Dear colleague,

The first calculation in this letter is wrong: it finds the Hubbard U by inverting only the diagonal element of the response matrix. I run it on a model of ferromagnetic bcc Fe whose U and V are known beforehand, so that you can see the failure, locate it and measure it.

The model

Let n_I be the d occupation of the atom at R_I, summed over spin, and α_J a potential energy added to all d orbitals of atom J. To first order in α and at fixed total electron number, χ_IJ = dn_I/dα_J is the self-consistent response, and χ₀ is the response with the interaction potential frozen. The Hubbard parameters are defined through matrix inverses:

U_I = (χ₀⁻¹ − χ⁻¹)_II,   V_IJ = (χ₀⁻¹ − χ⁻¹)_IJ for I ≠ J.   (1)

The lattice has one atom per primitive cell, with periodic boundary conditions over 3 × 3 × 3 cells. Both k and q run over the same N = 27 wavevectors, and ⟨…⟩ means (1/N) Σ_q. Each spin σ has five identical, uncoupled d bands,

ε_kσ = e_σ − ztγ(k),   γ(k) = (1/z) Σ_τ exp(ik·τ),

where τ runs over the z = 8 nearest-neighbour vectors. I assume t = 0.25 eV, Fermi–Dirac occupations f with a smearing energy of 0.3 eV, and 7 d electrons per atom. Assigning the compiled spin moment of 2.13 μB per atom (Ekholm 2018) to these electrons gives e↑ = -1.21 eV and e↓ = 0.05 eV, measured from the Fermi level. This splitting is held fixed. An s band, with an assumed density of states D_s = 0.2 eV⁻¹ per atom, shares the Fermi level but feels neither α nor the interaction.

A change of occupations adds the potential Σ_J K_IJ δn_J to the d orbitals of atom I. I assume K_II = U = 4 eV, K_IJ = V = 0.4 eV for nearest neighbours, and zero beyond. All results below belong to this model, not to real iron.

The monochromatic responses

A total potential v exp(iq·R_I) couples k to k + q. For q ≠ 0, first-order perturbation theory gives δn_I = χ₀(q) v exp(iq·R_I), with

χ₀(q) = (5/N) Σ_kσ [f(ε_k+q,σ) − f(ε_kσ)] / (ε_k+q,σ − ε_kσ).   (2)

For equal energies the quotient means the derivative of f. Since f decreases, χ₀(q) is negative. The wave sums to zero over the atoms, so the Fermi level stays put.

At q = 0 the sum in (2) is −D_d, where D_d = 3.21 eV⁻¹ is the smeared d density of states per atom. Now the Fermi level must shift to conserve the electron number: −D_d(v − δε_F) + D_s δε_F = 0. Hence

δε_F = D_d v/(D_d + D_s),   χ₀(0) = −D_d D_s/(D_d + D_s).   (3)

The Fermi level follows 94.1 % of the potential. Without the s band χ₀(0) would vanish, and the inverses in (1) would not exist.

Self-consistency means v = α + K(q)δn, with K(q) = U + zVγ(q). Inserting this in δn = χ₀(q)v gives, at every q including zero,

χ(q) = χ₀(q)/[1 − K(q)χ₀(q)].   (4)

The wavevectors fall into four symmetry-related sets, of which the first is q = 0:

points    γ(q)     χ₀(q) in eV⁻¹    χ(q) in eV⁻¹
1         1        -0.1883          -0.0799
12        1/4      -3.3470          -0.1961
8         −1/8     -3.3188          -0.2563
6         −1/2     -3.5287          -0.3727

The average ⟨exp(iq·(R_I − R_J))⟩ is 1 on atom J and its periodic images and 0 elsewhere. The N waves therefore add up to a localised perturbation in a supercell of N cells, and by linearity that supercell's response is

χ_IJ = ⟨exp(iq·(R_I − R_J)) χ(q)⟩,   (5)

and likewise for χ₀.

The wrong attempt

Setting I = J in (5) gives

(χ₀)_II = −3.262 eV⁻¹,   χ_II = −0.2489 eV⁻¹.   (W1)

The tempting argument is that U is an on-site quantity, so the on-site responses suffice and each inverse can be taken as diagonal:

(χ₀⁻¹)_II = 1/(χ₀)_II,   (χ⁻¹)_II = 1/χ_II.   (W2, wrong)

Then (1) yields

U′ = 1/(χ₀)_II − 1/χ_II = 3.71 eV,   V′ = 0.   (W3, wrong)

The symptom

We put in U = 4 eV and V = 0.4 eV and recovered neither. You can also catch the failure without knowing the input. By (5), a uniform potential is an eigenvector of χ with eigenvalue χ(0). Each row of χ⁻¹ thus sums to 1/χ(0), and the same holds for χ₀. Parameters that satisfy (1) must obey

U_I + Σ_(J≠I) V_IJ = 1/χ₀(0) − 1/χ(0).   (6)

The first line of the table makes the right side 7.20 eV. The attempt makes the left side 3.71 eV, so it contradicts the responses from which it was built.

The faulty line

The fault is (W2). The diagonal element of χχ⁻¹ = 1 reads

χ_II (χ⁻¹)_II + Σ_(J≠I) χ_IJ (χ⁻¹)_JI = 1,

and (W2) drops the sum. In the model the first term is 1.12 for χ and 1.57 for χ₀, where (W2) demands 1.

The two quantities that (W2) equates describe different experiments. The number 1/χ_II is α_I/δn_I when no other atom is perturbed and the other occupations are free to change. The number (χ⁻¹)_II is α_I/δn_I when potentials on the other atoms hold their occupations fixed. In the first experiment each nearest neighbour gains 10.5 % of the charge that the perturbed atom loses.

The mended derivation

Since Σ_J exp(i(q′ − q)·R_J) is N for q′ = q and zero for other pairs on the mesh, the plane waves diagonalise (5), with eigenvalues χ(q). The inverse has the same eigenvectors and the eigenvalues 1/χ(q). Therefore

(χ₀⁻¹ − χ⁻¹)_IJ = ⟨exp(iq·(R_I − R_J)) [1/χ₀(q) − 1/χ(q)]⟩.   (7)

The premises are linear response, lattice periodicity with one atom per primitive cell, and nonzero χ₀(q) and χ(q), with the Fermi shift included in both at q = 0.

By (4) the square bracket equals K(q). Down the table it takes the values 7.20, 4.80, 3.60 and 2.40 eV. For nearest neighbours, cubic symmetry lets us replace the phase in (7) by its average over the eight τ, which is γ(q). The table gives ⟨γ⟩ = 0 and ⟨γ²⟩ = 1/8, so

U_I = ⟨K(q)⟩ = 4 eV,   V_IJ = ⟨γ(q)K(q)⟩ = 0.400 eV.

Both inputs return, and U + zV = 7.20 eV satisfies (6).

The size of the error

The attempt averages over q and then takes the reciprocal, while (7) takes the reciprocal first. Subtracting the two gives

U′ − U = Δ₀ − Δ,   (8)

Δ₀ = 1/⟨χ₀(q)⟩ − ⟨1/χ₀(q)⟩,   Δ = 1/⟨χ(q)⟩ − ⟨1/χ(q)⟩.

All responses in the table are negative. By the inequality between arithmetic and harmonic means, Δ₀ and Δ are then non-negative, and each vanishes if and only if its response is independent of q. Here Δ₀ = 0.175 eV and Δ = 0.464 eV. The attempt underestimates U by 0.289 eV, or 7.2 %, and loses all of V.

The sign changes if we set V = 0 and keep everything else. With x = −χ₀(q), equation (4) becomes −χ(q) = x/(1 + Ux), which is concave in x for positive U and x. Jensen's inequality gives −χ_II ≤ ⟨x⟩/(1 + U⟨x⟩), and hence U′ ≥ U. The excess is 77 meV. It comes mostly from the Fermi shift, which sets χ₀(0) apart from the other three entries: pinning the Fermi level, so that χ₀(0) = −D_d, reduces it to 0.18 meV.

The neighbour interaction V is varied in the figure, with U = 4 eV and the bands held fixed. The full inverse (7) returns U at every V, whereas U′ starts above U, crosses it and falls ever further below as V grows. Pinning the Fermi level removes almost all of the excess at V = 0, but the underestimate at larger V remains.

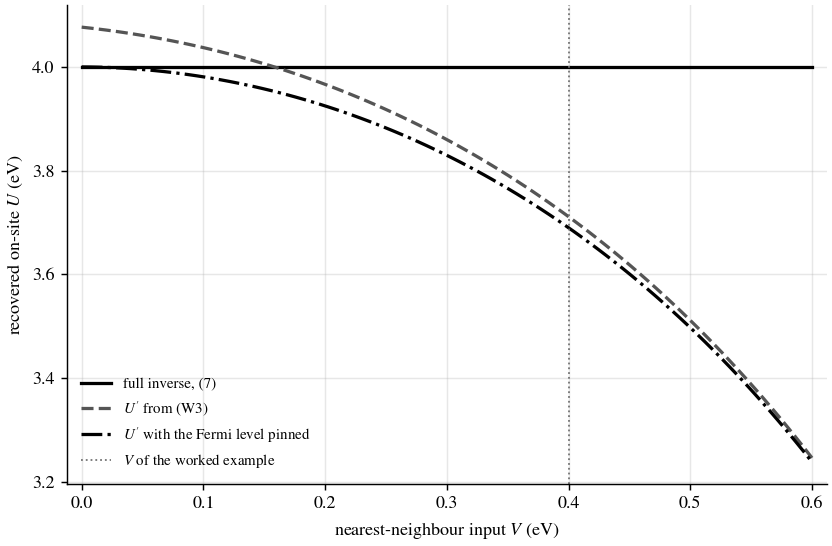

Since the error takes either sign, no fixed correction factor repairs (W3). To obtain U and V from your responses, take the reciprocals at each q first and average afterwards, as in (7).